# Hydrogen-copper interdiffusion in an ion-exchange bead: a two-cell model

**Setting and premises.** A cation-exchange bead in a metal-rinse reclaim loop holds Cu²⁺ and H⁺. I stop the exchange with the water and follow how the two ions redistribute inside the bead. I represent the interior by two equal, well-mixed cells of width $w$ that share one face. Their centres are therefore $w$ apart.

I assume:

- ideal counterions, with constant diffusivities $D_A$ and $D_B$ and no flux coupling other than the electric field;
- no co-ions, no convection and no swelling;
- the same fixed negative charge in both cells, with $X$ moles of charge per unit volume;
- electroneutrality in each cell and zero electric current through the face.

The charge numbers $z_A,z_B$ are positive. $\Delta$ means the value in cell 2 minus the value in cell 1, a bar means the average of the two cells, and a flux $J$ is positive from 1 to 2. The reduced potential is $u=F\phi/RT$.

## One link, three linear equations

I write the Nernst-Planck flux through the face with the average concentration in the field term:

$$J_i=-\frac{D_i}{w}\left(\Delta c_i+z_i\bar c_i\,\Delta u\right),\qquad i=A,B .$$

Electroneutrality, $z_Ac_A+z_Bc_B=X$ in each cell, gives $z_A\Delta c_A=-z_B\Delta c_B$. Zero current requires $z_AJ_A+z_BJ_B=0$. Inserting the fluxes, I get

$$\Delta u=\frac{(D_B-D_A)\,z_A\Delta c_A}{S},\qquad S=z_A^2\bar c_AD_A+z_B^2\bar c_BD_B .$$

Putting this back into $J_A$ gives

$$J_A=-\frac{D_A\Delta c_A}{w}\,\frac{S+z_A^2\bar c_A(D_B-D_A)}{S}.$$

The terms in $z_A^2\bar c_AD_A$ cancel in the numerator, so

$$J_A=-D\,\frac{\Delta c_A}{w},\qquad D=\frac{D_AD_B\,(z_A^2\bar c_A+z_B^2\bar c_B)}{z_A^2\bar c_AD_A+z_B^2\bar c_BD_B}.$$

Since $J_B=-z_AJ_A/z_B$ and $\Delta c_B=-z_A\Delta c_A/z_B$, I also have $J_B=-D\,\Delta c_B/w$. One coefficient serves both ions. No step required a small difference between the cells.

## Copper and hydrogen

Now A is Cu²⁺ with $z_A=2$, and B is H⁺ with $z_B=1$. Let $x=2c_{\rm Cu}/X$ be the fraction of the fixed charge balanced by copper. Then $c_{\rm Cu}=Xx/2$ and $c_{\rm H}=X(1-x)$, and $X$ cancels:

$$D(\bar x)=\frac{D_{\rm Cu}D_{\rm H}(1+\bar x)}{2\bar xD_{\rm Cu}+(1-\bar x)D_{\rm H}} .$$

The reciprocal shows how the two ions share control:

$$\frac1{D(\bar x)}=\frac{2\bar x}{1+\bar x}\,\frac1{D_{\rm H}}+\frac{1-\bar x}{1+\bar x}\,\frac1{D_{\rm Cu}} .$$

The weights are non-negative and add to one, so $D$ lies between the two ionic diffusivities. The weight of copper multiplies the resistance of hydrogen, and the reverse. Hence $D\to D_{\rm Cu}$ as $\bar x\to0$ and $D\to D_{\rm H}$ as $\bar x\to1$: in each limit the vanishing ion sets the rate.

The coefficient rises slowly while copper is scarce and steeply as copper approaches full loading. The plot shows $D(\bar x)$ between the two ionic diffusivities, with assumed values $D_{\rm Cu}$ = 10⁻¹⁰ m²/s and $D_{\rm H}$ = 10⁻⁹ m²/s held fixed.

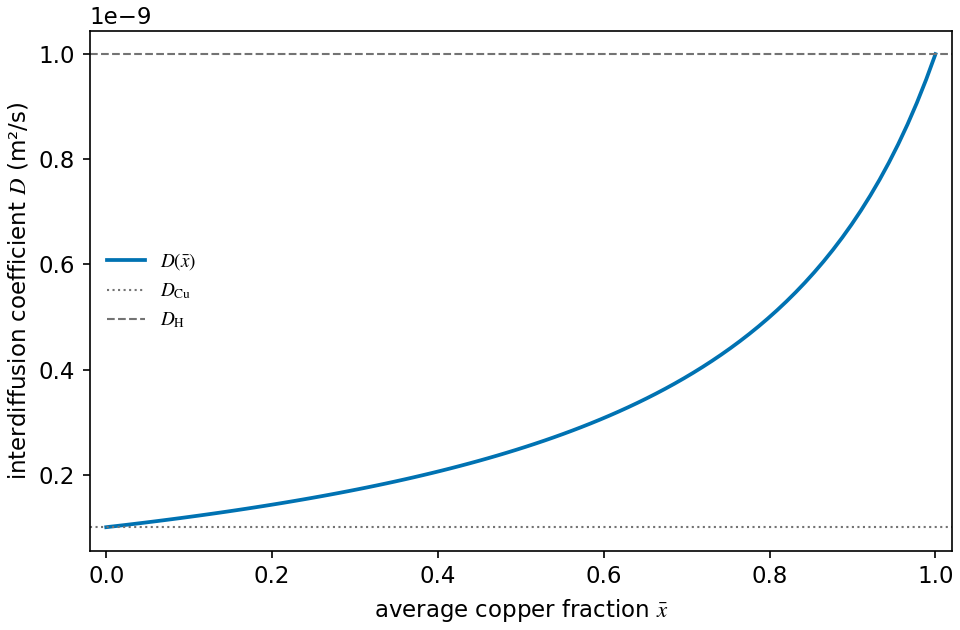

## Closed solution in time

Each cell has volume $w$ per unit face area, so

$$\frac{dc_{A,1}}{dt}=-\frac{J_A}{w},\qquad \frac{dc_{A,2}}{dt}=\frac{J_A}{w}.$$

The sum of these equations is zero. Thus $\bar c_A$ is conserved, and by electroneutrality so is $\bar c_B$. The coefficient $D$ depends on these averages alone and stays constant while the cells equalise. Their difference gives

$$\frac{d\,\Delta x}{dt}=-\frac{2D(\bar x)}{w^2}\,\Delta x,\qquad \Delta x(t)=\Delta x(0)\,e^{-t/\tau},\qquad \tau=\frac{w^2}{2D(\bar x)} .$$

The flux law is nonlinear in the concentrations, yet the relaxation is a single exponential for any initial gap.

## Numbers

I take assumed diffusivities $D_{\rm Cu}$ = 10⁻¹⁰ m²/s and $D_{\rm H}$ = 10⁻⁹ m²/s, and cells of width 0.3 mm. The results below belong to this model bead. The initial copper fractions are 0.2 in cell 1 and 0.8 in cell 2, so $\bar x$ = 0.50.

The interdiffusion coefficient is 2.50 × 10⁻¹⁰ m²/s and the relaxation time is 180 s. The gap falls to one tenth after $\tau\ln 10$ = 414 s.

Changing the average composition at the same $w$ moves the coefficient between its two limits:

| Average copper fraction | $D$ (m²/s) | $\tau$ (s) |
|---|---|---|
| 0.02 | 1.04 × 10⁻¹⁰ | 434 |
| 0.50 | 2.50 × 10⁻¹⁰ | 180 |
| 0.98 | 9.17 × 10⁻¹⁰ | 49.1 |

For the initial gap at 298.15 K, the potential difference is

$$\Delta\phi=\frac{RT}{F}\,\frac{(D_{\rm H}-D_{\rm Cu})\,\Delta x}{2\bar xD_{\rm Cu}+(1-\bar x)D_{\rm H}},$$

which equals 23.1 mV. The copper-rich cell 2 is at the higher potential. This sign slows the hydrogen ions entering cell 2 and speeds the copper ions leaving it, until the two charge flows cancel.

## Comparison with the general statement

In a continuous bead, gradients replace $\Delta c_i/w$ and $\Delta u/w$, and local concentrations replace the averages. The three linear equations keep their form, so the same algebra gives

$$J_A=-D(c_A,c_B)\,\nabla c_A,\qquad D(c_A,c_B)=\frac{D_AD_B(z_A^2c_A+z_B^2c_B)}{z_A^2c_AD_A+z_B^2c_BD_B}.$$

The two-cell coefficient is this function evaluated at the average composition.

To compare a finite gap, I take a continuous layer of thickness $w$ in steady state, with its faces held at $x_1$ and $x_2$. The flux is uniform, and integrating it across the layer replaces the midpoint value by the mean

$$\langle D\rangle=\frac1{x_2-x_1}\int_{x_1}^{x_2}D(x)\,dx .$$

With $a=D_{\rm H}$ and $b=2D_{\rm Cu}-D_{\rm H}\neq0$, the denominator of $D(x)$ is $a+bx$, and

$$\langle D\rangle=D_{\rm Cu}D_{\rm H}\left[\frac1b+\frac{b-a}{b^2(x_2-x_1)}\ln\frac{a+bx_2}{a+bx_1}\right].$$

For the initial compositions this is 2.72 × 10⁻¹⁰ m²/s, and $\langle D\rangle/D(\bar x)$ = 1.089. The sign of the difference follows from the curvature:

$$D''(x)=\frac{4D_{\rm Cu}D_{\rm H}(D_{\rm H}-D_{\rm Cu})(D_{\rm H}-2D_{\rm Cu})}{(a+bx)^3}.$$

It is positive here because $D_{\rm H}>2D_{\rm Cu}$, so the mean exceeds the midpoint value. Expanding about $\bar x$ and integrating over the symmetric interval, I find

$$\langle D\rangle=D(\bar x)+\frac{D''(\bar x)}{24}(\Delta x)^2+O\big((\Delta x)^4\big).$$

With one tenth of the initial gap the ratio is 1.0008. As $\Delta x\to0$ the layer and the two-cell link have the same coefficient, which is the local Nernst-Planck interdiffusion coefficient.